# Mason's unilateral gain: comments on an invariant of lossless reciprocal embedding

**The result.** A linear two-port has the admittance matrix $Y$ at one frequency, with $y_{ik}=g_{ik}+jb_{ik}$ and $\det\operatorname{Re}Y=g_{11}g_{22}-g_{12}g_{21}\neq0$. The quantity

$$U=\frac{|y_{21}-y_{12}|^2}{4\,(g_{11}g_{22}-g_{12}g_{21})}$$

keeps its value when the two-port is embedded in a nonsingular, lossless, reciprocal four-port. If $\det\operatorname{Re}Y>0$ and $g_{22}>0$, such an embedding can make the reverse transfer admittance zero, and $U$ is then the maximum transducer gain.

**Conventions.** Phasors are peak values with time factor $e^{j\omega t}$. The columns $V$ and $I$ hold the two port voltages and the two currents flowing into the device, so $I=YV$. Primes mark the outer ports of the embedding, with currents flowing into it. The signs $^T$, $^*$ and $^H$ denote transpose, complex conjugate and conjugate transpose.

## Comments on the invariance

**1. "Nonsingular": what is not singular?**

The embedding is linear and has no independent sources. Nonsingular means that each choice of the four inner quantities $(V,I)$ fixes the four outer ones:

$$V'=AV+BI,\qquad I'=CV+DI,$$

with $2\times2$ blocks $A,B,C,D$.

For a four-port with an impedance matrix, this is a condition on one block. A lossless reciprocal impedance matrix is $jX$ with $X$ real and symmetric. Let $a$ label the outer ports and $b$ the inner ones. The current into the four-port at the inner ports is $-I$, so

$$V'=jX_{aa}I'-jX_{ab}I,\qquad V=jX_{ba}I'-jX_{bb}I .$$

The second equation can be solved for $I'$ for every $(V,I)$ if and only if $\det X_{ba}\neq0$. The first then gives $V'$.

The chain form also covers ideal transformers, $V'=nV$, $I'=I/n$ with real $n\ne0$. These have no impedance matrix, because their currents do not determine their voltages.

**2. "Lossless and reciprocal": what do the two words preserve?**

Lossless means that the average power entering the outer ports equals the power entering the device, for every state:

$$\tfrac12\operatorname{Re}(V'^HI')=\tfrac12\operatorname{Re}(V^HI).\tag{1}$$

Reciprocal means that for any two states, labelled $\alpha$ and $\beta$, the sum of $V_\alpha I_\beta-V_\beta I_\alpha$ over all four ports vanishes when every current is counted into the four-port. The inner currents are counted out of it here, so their terms move to the other side with a plus sign:

$$V_\alpha'^TI_\beta'-V_\beta'^TI_\alpha'=V_\alpha^TI_\beta-V_\beta^TI_\alpha.\tag{2}$$

Equation (2) also makes the chain relation invertible. Suppose a state $\alpha$ has $V'_\alpha=I'_\alpha=0$. Then the right side of (2) is zero for every state $\beta$. Choosing $V_\beta=0$ with arbitrary $I_\beta$ gives $V_\alpha=0$, and choosing $I_\beta=0$ with arbitrary $V_\beta$ gives $I_\alpha=0$.

**3. "The embedded device has a matrix $Y'$": when?**

Insert $I=YV$ into the chain relation:

$$V'=PV,\quad P=A+BY,\qquad I'=(C+DY)V .$$

If $P$ is invertible, then $Y'=(C+DY)P^{-1}$. If $P$ is singular, some $V\neq0$ gives $V'=0$. Invertibility of the chain relation then forces $I'\neq0$, a current at zero voltage, which no admittance matrix can describe. The existence of $Y'$ is therefore equivalent to $\det P\neq0$, and it is taken as a premise.

**4. "The numerator transforms simply": by which factor?**

With $I=YV$ and $I'=Y'V'$, equation (2) becomes

$$V_\alpha^TP^T(Y'-Y'^T)PV_\beta=V_\alpha^T(Y-Y^T)V_\beta .$$

Both voltage columns are arbitrary, so the matrices agree:

$$P^T(Y'-Y'^T)P=Y-Y^T.$$

An antisymmetric $2\times2$ matrix is a multiple of

$$J=\begin{pmatrix}0&1\\-1&0\end{pmatrix},$$

and here $Y-Y^T=(y_{12}-y_{21})J$. Direct multiplication gives $P^TJP=(\det P)\,J$. Hence

$$y_{21}-y_{12}=(\det P)\,(y_{21}'-y_{12}').\tag{3}$$

**5. "So does the denominator": why, when power involves $Y^H$ and the denominator involves $\operatorname{Re}Y$?**

Equation (1) gives, for every $V$,

$$V^HP^H(Y'+Y'^H)PV=V^H(Y+Y^H)V .$$

The difference of the two Hermitian matrices has a vanishing quadratic form. All its eigenvalues are therefore zero, and so is the matrix. Thus $P^H(Y'+Y'^H)P=Y+Y^H$, and the determinants obey

$$\det(Y+Y^H)=|\det P|^2\det(Y'+Y'^H).\tag{4}$$

This determinant is not yet the denominator of $U$. Written out,

$$\det(Y+Y^H)=4g_{11}g_{22}-|y_{12}+y_{21}^*|^2 .$$

The last term is

$$|y_{12}+y_{21}^*|^2=(g_{12}+g_{21})^2+(b_{12}-b_{21})^2=|y_{21}-y_{12}|^2+4g_{12}g_{21},$$

so that

$$4\det\operatorname{Re}Y=\det(Y+Y^H)+|y_{21}-y_{12}|^2.\tag{5}$$

By (4) and the squared modulus of (3), both terms on the right carry the factor $|\det P|^2$. Therefore

$$\det\operatorname{Re}Y=|\det P|^2\det\operatorname{Re}Y'.\tag{6}$$

Dividing the squared modulus of (3) by four times (6) cancels $|\det P|^2$ and gives $U=U'$. Losslessness alone yields (4); the step to (6) needs reciprocity too.

**6. "In impedance form": which conjugate belongs in the denominator?**

Let $\det Y\neq0$ and $Z=Y^{-1}$. Then

$$Z-Z^T=Y^{-1}(Y^T-Y)(Y^T)^{-1},\qquad Z+Z^*=Y^{-1}(Y^*+Y)(Y^*)^{-1}.$$

The determinant of the first has modulus $|y_{21}-y_{12}|^2/|\det Y|^2$. That of the second is $4\det\operatorname{Re}Y/|\det Y|^2$. Hence

$$U=\frac{|\det(Z-Z^T)|}{\det(Z+Z^*)} .$$

The conjugate is taken without transposition. Identity (5) holds for $Z$ as well, since it is an identity for any $2\times2$ matrix. Replacing $Z^*$ by $Z^H$ therefore gives a different invariant, $U/(1-U)$ for $U\neq1$.

**7. "$U>1$ means the device is active": where does this come from?**

Rewrite (5) as

$$\det(Y+Y^H)=4\,(1-U)\det\operatorname{Re}Y .$$

For $\det\operatorname{Re}Y>0$ and $U>1$ the left side is negative, so the Hermitian matrix $Y+Y^H$ has one negative eigenvalue. The absorbed power is $\tfrac14V^H(Y+Y^H)V$. With the corresponding eigenvector as port voltages it is negative, and the device delivers net power.

## Comments on the unilateral gain

**8. "Unilateralise the device": with what network?**

Take $g_{22}>0$. Two reactive elements suffice, apart from one special case treated below.

First put a reactance $x$ in series with port 2. Then $V_2'=V_2+jxI_2$, while $V_1$ and both currents are unchanged. Eliminating $V_2$ gives

$$y_{12}'=\frac{y_{12}}{1+jxy_{22}},\qquad y_{22}'=\frac{y_{22}}{1+jxy_{22}} .$$

For $x\neq0$ the denominator has the imaginary part $xg_{22}\neq0$, so it does not vanish. The real part of $y_{12}'$ is zero when $\operatorname{Re}[y_{12}(1-jxy_{22}^*)]=0$. This reads $g_{12}+x\operatorname{Im}(y_{12}y_{22}^*)=0$, so

$$x=\frac{g_{12}}{g_{12}b_{22}-b_{12}g_{22}}.\tag{7}$$

If $g_{12}=0$, take $x=0$. If $g_{12}\neq0$ and the denominator of (7) vanishes, first connect a susceptance $b\neq0$ across port 2. It changes the denominator to $bg_{12}\neq0$ and leaves $y_{12}$, $g_{22}$ and $\det\operatorname{Re}Y$ as they were.

Now $y_{12}'=j\beta$ with real $\beta$. Connect a susceptance $\beta$ between the live terminals of ports 1 and 2, which share a common return terminal. It adds

$$j\beta\begin{pmatrix}1&-1\\-1&1\end{pmatrix}$$

to the admittance matrix, and the reverse transfer admittance becomes $j\beta-j\beta=0$.

Each step satisfies (1) and (2). The series element adds to $V$ a term $jX_sI$, and the shunt elements add to $I$ a term $jB_sV$. Both $X_s$ and $B_s$ are real and symmetric, so the added terms cancel in (1) and (2).

**9. "The new port conductances are positive": are they?**

Let $\hat Y$ be the unilateralised matrix, so $\hat y_{12}=0$. The feedback element leaves the voltages unchanged, so the factor of the whole embedding comes from the series reactance: $\det P=1+jxy_{22}$. The output conductance is

$$\hat g_{22}=\operatorname{Re}\frac{y_{22}(1-jxy_{22}^*)}{|1+jxy_{22}|^2}=\frac{g_{22}}{|1+jxy_{22}|^2},$$

because $jx|y_{22}|^2$ is imaginary. Equation (6) gives $\hat g_{11}\hat g_{22}=\det\operatorname{Re}Y/|1+jxy_{22}|^2$. Division leaves

$$\hat g_{11}=\frac{\det\operatorname{Re}Y}{g_{22}}.\tag{8}$$

Both conductances are positive when $\det\operatorname{Re}Y>0$ and $g_{22}>0$.

**10. "$U$ is then the maximum gain": maximum over what?**

Drive port 1 with a current source $I_s$ of admittance $Y_s=G_s+jB_s$, $G_s>0$. Load port 2 with $Y_L=G_L+jB_L$, $G_L>0$. Since $\hat y_{12}=0$,

$$V_1=\frac{I_s}{\hat y_{11}+Y_s},\qquad V_2=-\frac{\hat y_{21}V_1}{\hat y_{22}+Y_L}.$$

The load receives $\tfrac12G_L|V_2|^2$, and the source has the available power $|I_s|^2/(8G_s)$. Their ratio is the transducer gain

$$G_T=\frac{4G_sG_L|\hat y_{21}|^2}{|\hat y_{11}+Y_s|^2\,|\hat y_{22}+Y_L|^2}.$$

For the source factor,

$$|\hat y_{11}+Y_s|^2\ge(\hat g_{11}+G_s)^2=(\hat g_{11}-G_s)^2+4\hat g_{11}G_s\ge4\hat g_{11}G_s ,$$

with equality throughout at $Y_s=\hat y_{11}^*$. The load factor obeys the same inequality, with equality at $Y_L=\hat y_{22}^*$. Hence

$$G_{T,\max}=\frac{|\hat y_{21}|^2}{4\hat g_{11}\hat g_{22}}=\hat U=U .$$

The second equality is the definition of $U$ at $\hat y_{12}=0$, and the third is the invariance. Every lossless reciprocal network that unilateralises the device with positive port conductances therefore leads to the same maximum gain.

## Comments on a transistor behind its pads

**11. "Pads do not matter for $U$": a check at 60 GHz.**

The device is a model CMOS transistor in common-source connection. Its assumed parameters are transconductance $g_m=$ 40 mS, output conductance $g_{ds}=$ 5 mS, capacitances $C_{gs}=$ 35 fF, $C_{gd}=$ 12 fF and $C_{ds}=$ 15 fF, and gate resistance $R_g=$ 8 Ω. Eliminating the internal gate node, with $k=1+j\omega R_g(C_{gs}+C_{gd})$, gives

$$y_{11}=\frac{j\omega(C_{gs}+C_{gd})}{k},\quad y_{12}=\frac{-j\omega C_{gd}}{k},\quad y_{21}=\frac{g_m-j\omega C_{gd}}{k},$$

$$y_{22}=g_{ds}+j\omega(C_{ds}+C_{gd})+j\omega C_{gd}R_g\,y_{21}.$$

The assumed pad network has a lead inductance $L_p=$ 0.02 nH at gate and drain, and $L_g=$ 0.005 nH in the common source lead. Outside the leads, each signal pad has $C_p=$ 20 fF to ground, and $C_c=$ 2 fF couples the two signal pads. With these elements lossless,

$$Y'=(Y^{-1}+jX_s)^{-1}+jB_s,\qquad P=1+jX_sY,$$

$$X_s=\omega\begin{pmatrix}L_p+L_g&L_g\\L_g&L_p+L_g\end{pmatrix},\qquad B_s=\omega\begin{pmatrix}C_p+C_c&-C_c\\-C_c&C_p+C_c\end{pmatrix}.$$

| Quantity | Device plane | Pad plane |
|---|---|---|
| $g_{11}$ (mS) | 2.46 | 2.97 |
| $b_{11}$ (mS) | 17.4 | 29.1 |
| $g_{12}$ (mS) | −0.629 | −0.962 |
| $b_{12}$ (mS) | −4.43 | −6.11 |
| $g_{21}$ (mS) | 38.6 | 48.0 |
| $b_{21}$ (mS) | −9.99 | −21.1 |
| $g_{22}$ (mS) | 5.36 | 5.50 |
| $b_{22}$ (mS) | 11.6 | 21.1 |
| $\lvert y_{21}-y_{12}\rvert$ (mS) | 39.6 | 51.2 |
| $\det\operatorname{Re}Y$ (mS²) | 37.5 | 62.5 |
| $\lvert y_{21}/y_{12}\rvert$ | 8.90 | 8.47 |
| $U$ | 10.5 | 10.5 |

Here $|\det P|^2=$ 0.599, which is the ratio of the two values of $\det\operatorname{Re}Y$, as (6) requires. The ratio $|y_{21}/y_{12}|$ falls on passing to the pads, while $U$ stays at 10.5, or 10.2 dB.

At the pad plane, $U$ stays constant while $|y_{21}'/y_{12}'|$ falls as the coupling capacitance $C_c$ between the signal pads grows. Both are plotted at 60 GHz, with the transistor and all other pad elements held at the values above.

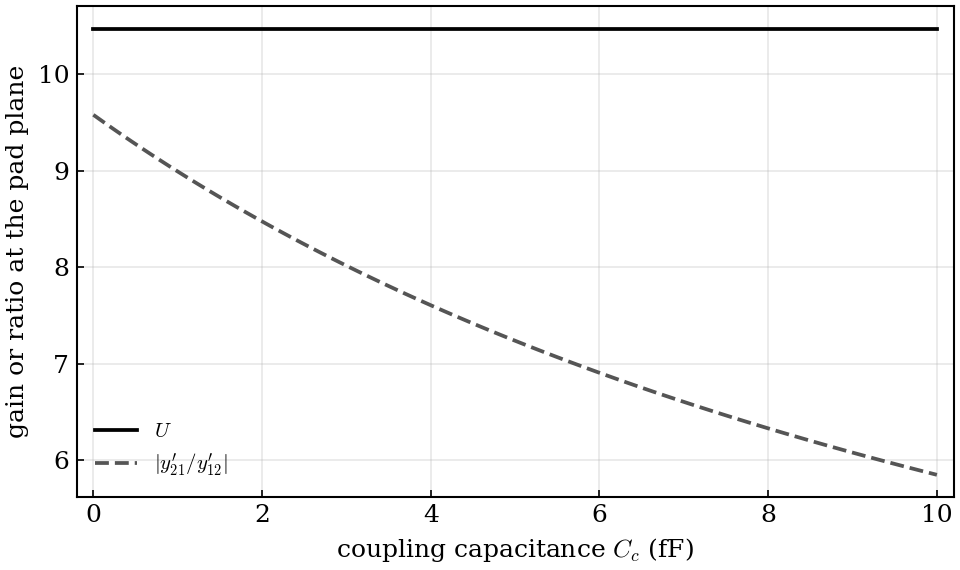

**12. "And it is a gain": the same model, unilateralised at the pads.**

Equation (7) with the pad-plane values gives $x=$ −72.2 Ω. The sign is negative, so the element is a series capacitor of 36.7 fF. The feedback susceptance is $\beta=$ −2.42 mS, also negative, so that element is an inductor of 1.10 nH. The resulting port conductances are $\hat g_{11}=$ 11.4 mS and $\hat g_{22}=$ 0.844 mS. With conjugate terminations the transducer gain is 10.5, equal to $U$.

**13. "Nearly lossless": what does the remaining loss do?**

Give each pad capacitance $C_p$ an assumed quality factor $Q_p=$ 20. This places a conductance $G_p=\omega C_p/Q_p=$ 0.377 mS across each outer port. The transfer admittances do not change, and the diagonal conductances each grow by $G_p$. The value found at the pads is therefore

$$U_{\text{pad}}=\frac{U}{1+\dfrac{G_p(g_{11}'+g_{22}')+G_p^2}{\det\operatorname{Re}Y'}} .$$

For $G_p$, $g_{11}'+g_{22}'$ and $\det\operatorname{Re}Y'$ all positive, $U_{\text{pad}}$ is smaller than $U$. In this model $U_{\text{pad}}=$ 9.94, which is 5.07 percent below the device value. Subtracting $G_p$ from both diagonal elements of the pad-plane matrix restores the lossless embedding and returns $U=$ 10.5; the pad reactances need not be known for this step.